# Why does the field in a corona-charged oxide forget its starting value?

## Question

A gate oxide of thickness $d=$ 10 nm on silicon receives positive corona charge until the oxide field is $E_0=$ 12 MV/cm. The corona source is then removed and the top surface is left isolated. The charge can leave by conduction through the oxide alone. No charge is trapped on the way, and the current density follows the Fowler–Nordheim form

$$J(E)=A E^2 e^{-B/E}.$$

My first guess was an exponential decay whose time constant is set by the initial current. What is $E(t)$ really? And if a second, identical oxide is charged to 10 MV/cm, does the difference between the two survive?

For numbers I take a model oxide with assumed relative permittivity 4, assumed $A=$ 10⁻⁶ A/V² and assumed $B=$ 240 MV/cm.

## Answer

The field is

$$E(t)=\frac{B}{\ln\!\left[e^{B/E_0}+\dfrac{AB\,t}{\varepsilon_{\rm ox}}\right]}. \tag{1}$$

The difference between the two oxides dies out, although the one that started higher stays higher at every finite time. Below are two derivations: one counts charge and integrates, the other counts energy and sums a power series in time.

**Conventions.** Time $t=0$ is the moment the source is removed. $E>0$ is the field component pointing from the top surface towards the silicon, and $J>0$ is the conduction current density in the same direction. The absolute permittivity $\varepsilon_{\rm ox}$ is the relative permittivity times $\varepsilon_0$. $A$ and $B$ are positive constants, and $\ln$ is the natural logarithm.

It helps to define a time

$$\tau_0=\frac{\varepsilon_{\rm ox}}{AB}\,e^{B/E_0}, \tag{2}$$

because (1) then takes the shorter form

$$E(t)=\frac{B}{\ln\!\left[\dfrac{AB\,(t+\tau_0)}{\varepsilon_{\rm ox}}\right]}. \tag{3}$$

The starting field enters as a shift of the clock. For the model oxide charged to 12 MV/cm, this shift is $\tau_0=$ 7.16 × 10⁻⁷ s.

## Derivation 1: count the charge, then integrate

**From charge to field.** Let $\sigma$ be the corona charge per area on the top surface. The layer is laterally uniform and there is no field above the surface. Gauss's law across the surface gives

$$\sigma=\varepsilon_{\rm ox}E .$$

With no charge inside the oxide, this same $E$ holds through its whole thickness.

**From current to decay.** The surface is isolated, so its charge changes through the oxide current alone:

$$\frac{d\sigma}{dt}=-J(E).$$

With constant permittivity, the two statements combine to

$$\varepsilon_{\rm ox}\frac{dE}{dt}=-A E^2e^{-B/E}. \tag{4}$$

**Ask for the time instead of the field.** The right side of (4) is negative for every $E>0$. The field therefore falls strictly, and each value below $E_0$ is passed at most once. The time at which the field reaches $E$ is

$$t=\varepsilon_{\rm ox}\int_{E}^{E_0}\frac{dF}{J(F)}
=\frac{\varepsilon_{\rm ox}}{A}\int_E^{E_0}\frac{e^{B/F}}{F^2}\,dF .$$

The chain rule gives

$$\frac{d}{dF}e^{B/F}=-\frac{B}{F^2}e^{B/F},$$

so $-e^{B/F}/B$ is an antiderivative of the integrand. Inserting the limits,

$$t=\frac{\varepsilon_{\rm ox}}{AB}\left[e^{B/E}-e^{B/E_0}\right]. \tag{5}$$

**Invert.** Multiplying by $AB/\varepsilon_{\rm ox}$ and moving the initial term across,

$$e^{B/E}=e^{B/E_0}+\frac{AB\,t}{\varepsilon_{\rm ox}} .$$

The logarithm of both sides, solved for $E$, is (1). As $E\to0$ the time in (5) grows without bound. Equation (1) thus covers all $t\ge0$, and the field does not reach zero in finite time.

**What (5) says about waiting.** Setting $E=E_0/2$ gives the time to lose half the field:

$$t_{1/2}=\tau_0\left(e^{B/E_0}-1\right).$$

Setting $E=E_0/4$ gives

$$t_{1/4}=\tau_0\left(e^{3B/E_0}-1\right).$$

In the model oxide these times are 347 s and 8.18 × 10¹⁹ s. An exponential decay would need just twice the first time to reach the second mark.

## Derivation 2: count the energy, then sum a series

This route starts from energy and does not separate variables.

**Energy balance.** Let the compensating charge in the silicon form a thin sheet at the interface. The changing field energy per area is then that of the oxide,

$$w=\tfrac12\varepsilon_{\rm ox}E^2d .$$

During $dt$ a charge $J\,dt$ per area crosses the potential difference $Ed$. The field does the work $JEd\,dt$ on it. No source supplies energy, so the stored energy pays for this work:

$$\varepsilon_{\rm ox}E\,d\,\frac{dE}{dt}=-J E\,d .$$

Dividing by $Ed>0$ leaves $\varepsilon_{\rm ox}\,dE/dt=-J$. The thickness has cancelled.

**A rate that obeys a simple law.** Follow the reciprocal field $g=1/E$ and call its rate of change $r$:

$$r=\frac{dg}{dt}=-\frac{1}{E^2}\frac{dE}{dt}=\frac{J}{\varepsilon_{\rm ox}E^2}
=\frac{A}{\varepsilon_{\rm ox}}e^{-Bg}. \tag{6}$$

The factor $E^2$ in the current has dropped out. Differentiating (6) once more in time,

$$\frac{dr}{dt}=-B\,r\,\frac{dg}{dt}=-B r^2 . \tag{7}$$

**All derivatives at once.** Claim: for every integer $n\ge1$,

$$\frac{d^n g}{dt^n}=(-1)^{n-1}(n-1)!\,B^{n-1}r^n . \tag{8}$$

For $n=1$ this is the definition of $r$. If it holds for some $n$, then (7) gives

$$\frac{d}{dt}r^n=n r^{n-1}\left(-Br^2\right)=-nB\,r^{n+1}.$$

Multiplying by the prefactor in (8) turns $(n-1)!$ into $n!$, raises the power of $B$ by one and flips the sign. That is (8) for $n+1$, so the claim follows by induction.

**Sum the Taylor series.** At $t=0$, equations (2) and (6) give

$$r_0=\frac{A}{\varepsilon_{\rm ox}}e^{-B/E_0}=\frac{1}{B\tau_0}.$$

The Taylor series of $g$ about $t=0$ is therefore

$$g(t)=\frac1{E_0}+\sum_{n=1}^{\infty}\frac{(-1)^{n-1}(n-1)!\,B^{n-1}r_0^n}{n!}\,t^n
=\frac1{E_0}+\frac1B\sum_{n=1}^{\infty}\frac{(-1)^{n-1}}{n}\left(\frac{t}{\tau_0}\right)^n .$$

For $0\le t<\tau_0$ the last sum is the series of $\ln(1+t/\tau_0)$. This yields the candidate

$$g(t)=\frac{1}{E_0}+\frac1B\ln\!\left(1+\frac{t}{\tau_0}\right). \tag{9}$$

**Extend it to all times.** The series was summed for $t<\tau_0$, but the right side of (9) is defined for every $t\ge0$. Its derivative is

$$\frac{dg}{dt}=\frac{1}{B(\tau_0+t)} .$$

Inserting (9) into the right side of (6) gives

$$\frac{A}{\varepsilon_{\rm ox}}e^{-B/E_0}\frac{1}{1+t/\tau_0}
=\frac{1}{B\tau_0}\,\frac{\tau_0}{\tau_0+t}=\frac{1}{B(\tau_0+t)} .$$

The two agree at every $t\ge0$, and (9) starts from $g(0)=1/E_0$. The right side of (6) is a smooth function of $g$, so the solution with this starting value is unique. Hence (9) is that solution at all times.

**Return to the field.** Multiplying (9) by $B$ and exponentiating,

$$e^{B/E}=e^{B/E_0}\left(1+\frac{t}{\tau_0}\right)=e^{B/E_0}+\frac{AB\,t}{\varepsilon_{\rm ox}},$$

which is (1) again.

## How the starting field is forgotten

Let one oxide start at $E_a$ and an identical one at $E_b<E_a$, with clock shifts $\tau_a<\tau_b$ from (2). Taking the reciprocal of (3) for each and subtracting,

$$\frac{1}{E_b(t)}-\frac{1}{E_a(t)}=\frac1B\ln\frac{t+\tau_b}{t+\tau_a}. \tag{10}$$

The right side is positive, so the order of the two fields is kept. Since $\ln(1+x)<x$ for $x>0$, the right side is also smaller than

$$\frac{\tau_b-\tau_a}{B\,(t+\tau_a)},$$

which tends to zero. The fields themselves obey

$$E_a(t)-E_b(t)=E_a(t)E_b(t)\left[\frac1{E_b(t)}-\frac1{E_a(t)}\right],$$

so their difference tends to zero as well.

For $t\gg\tau_0$ and $ABt/\varepsilon_{\rm ox}>1$, dropping $\tau_0$ from (3) gives the common late curve

$$E_{\rm late}(t)=\frac{B}{\ln(ABt/\varepsilon_{\rm ox})}. \tag{11}$$

Here is the model oxide for both starting fields:

| $t$ (s) | $E$ from 12 MV/cm (MV/cm) | $E$ from 10 MV/cm (MV/cm) | Difference (V/cm) |
|---|---|---|---|
| 0.001 | 8.810 | 8.798 | 1.22 × 10⁴ |
| 1 | 7.028 | 7.028 | 7.90 |
| 1000 | 5.845 | 5.845 | 0.00546 |

The clock shifts are 7.16 × 10⁻⁷ s and 3.91 × 10⁻⁵ s. Both are shorter than the first time in the table.

When does each oxide forget its starting field? The plot shows $E(t)$ from (1) for starting fields of 12 MV/cm and 10 MV/cm, together with the late curve (11), all with relative permittivity 4, $A=$ 10⁻⁶ A/V² and $B=$ 240 MV/cm. Each field stays close to its starting value while $t$ is much shorter than its own clock shift, then bends down and merges with the common late curve.

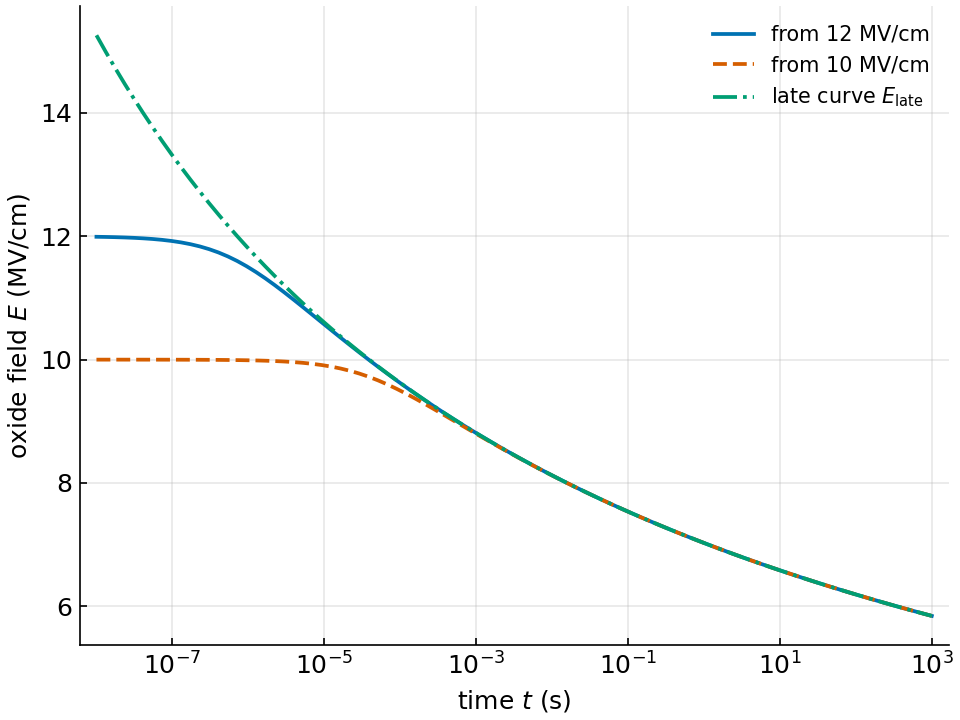

**In what sense is the decay logarithmic?** By (3), the reciprocal field $1/E$ is a straight line in $\ln(t+\tau_0)$ with slope $1/B$. The field itself has the slope

$$\frac{dE}{d\ln t}=-\frac{E^2}{B}\,\frac{t}{t+\tau_0}. \tag{12}$$

At late times this tends to $-E^2/B$. The loss per unit of $\ln t$ therefore shrinks as the field falls, and $E$ follows an inverse logarithm.

## Why the exponential guess fails

The guess uses the time constant

$$T_0=\frac{\varepsilon_{\rm ox}E_0}{J(E_0)}=\frac{B}{E_0}\tau_0 ,$$

which is 1.43 × 10⁻⁵ s for the oxide charged to 12 MV/cm. It has the correct initial slope, since (4) gives $dE/dt=-E_0/T_0$ at $t=0$. Keeping $T_0$ fixed, however, would leave a field of 5.62 × 10⁻²⁴ V/cm after 0.001 s. Equation (1) leaves 8.81 MV/cm.

The reason is that the momentary time constant grows with the age of the charge:

$$T(t)=\frac{E}{-dE/dt}=\frac{B}{E(t)}\,(t+\tau_0).$$

Both factors increase with time. After 1 s the momentary time constant of the model oxide is 34.1 s.

## Reading $B$ from two voltages

The voltage across the oxide is $V=Ed$. Dividing the reciprocal of (3) by $d$ at two times $t_1<t_2$ and subtracting gives

$$B=\frac{\ln\!\left[(t_2+\tau_0)/(t_1+\tau_0)\right]}{d\,(1/V_2-1/V_1)} .$$

If both times are long compared with $\tau_0$, the logarithm becomes $\ln(t_2/t_1)$, and neither the starting field nor $A$ is needed. The model oxide charged to 12 MV/cm has $V_1=$ 7.028 V at 1 s and $V_2=$ 5.845 V at 1000 s. The shortened formula then returns $B=$ 240 MV/cm. Its relative excess over the input value is 1.0 × 10⁻⁷.

## What each route assumes

**Both routes** assume:

- a laterally uniform layer with constant permittivity;
- no trapped charge, and no appreciable charge in transit, inside the oxide;
- no loss of surface charge except through the oxide;
- the stated $J(E)$, with constant $A$ and $B$, at every field passed between $E_0$ and $E(t)$.

**Derivation 1** also assumes zero field above the charged surface, so that Gauss's law ties $\sigma$ to $E$. It uses neither the oxide thickness nor the depth at which the compensating charge sits in the silicon. Its time integral holds for any current density that is positive and continuous between the two fields. The particular form of $J$ enters when the integral is evaluated.

**Derivation 2** also assumes that the changing field energy lies in the oxide, which is why the compensating charge was placed in a thin sheet at the interface. It further assumes that no energy is supplied from outside or radiated away. The carriers may give up the energy they gain anywhere, because the balance counts the work done on them and not where it ends as heat. Its series uses derivatives of every order, which the exponential in (6) possesses, and its extension beyond $t=\tau_0$ rests on the uniqueness of the solution.